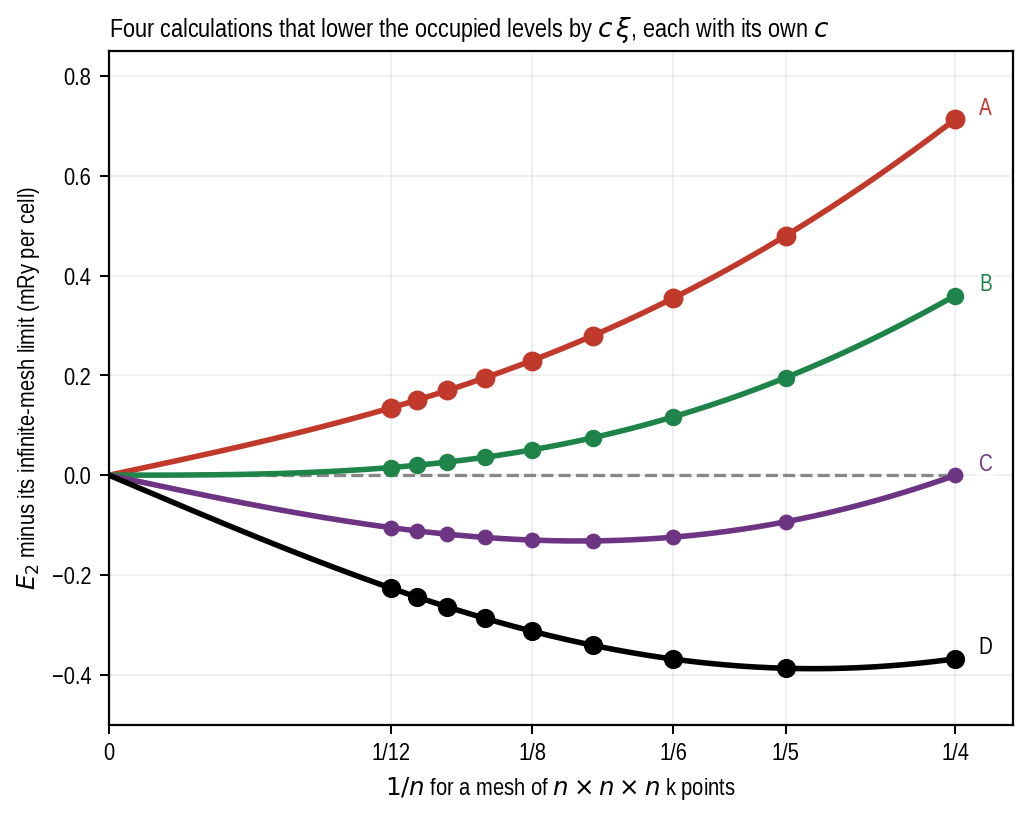

The graph plots the error of the second-order Møller-Plesset energy $E_2$, in mRy per cell, against $1/n$ for an $n\times n\times n$ k mesh. Finer meshes lie to the left. Four curves, each with dots at $n=4$ to $12$, fan out from zero error at the origin; a dashed grey line marks zero.

- **A**, red, climbs throughout, ending near $+0.71$ at $1/4$.
- **B**, green, leaves the origin flat, then bends up to about $+0.36$.
- **C**, purple, dips below zero, bottoms near $1/7$ and returns to the dashed line at $1/4$.
- **D**, black, falls most steeply, bottoms just right of $1/5$ and ends near $-0.37$.

The curves come from a formula fitted to a model cubic insulator, with one mean excitation energy for all electron pairs. Each lowers the occupied Hartree-Fock levels by $c\,\xi$, where $\xi\propto1/n$ is the Madelung shift that removes their leading finite-size error. The hidden parameter is $c$.

The start of each curve reveals whether $c$ is right. A wrong $c$ leaves an error linear in $1/n$; the correct value, $c=1$, leaves one that begins as $1/n^3$. Only B starts with zero slope, so B has $c=1$.

The vertical gap from B gives the other values. An occupied level left too high by $(1-c)\xi$ makes each pair excitation too cheap by twice that amount, lowering the energy by about $2(1-c)\xi T$. Here $T$ is the squared norm of the first-order wavefunction per cell. At $n=4$, $\xi=0.236$ Ry and $T=0.0126$, so $2\xi T=5.9$ mRy. C lies 0.36 mRy below B:

$$1-c\approx\frac{0.36}{5.9}\approx0.06,\qquad c_C\approx0.94.$$

The curves are almost evenly spaced there, which gives $c_A\approx1.06$ and $c_D\approx0.88$.

C's perfect result at $n=4$ is therefore a cancellation between a wrong shift and the ordinary $1/n^3$ error. Refining the mesh to $n=5$ breaks it, while B improves.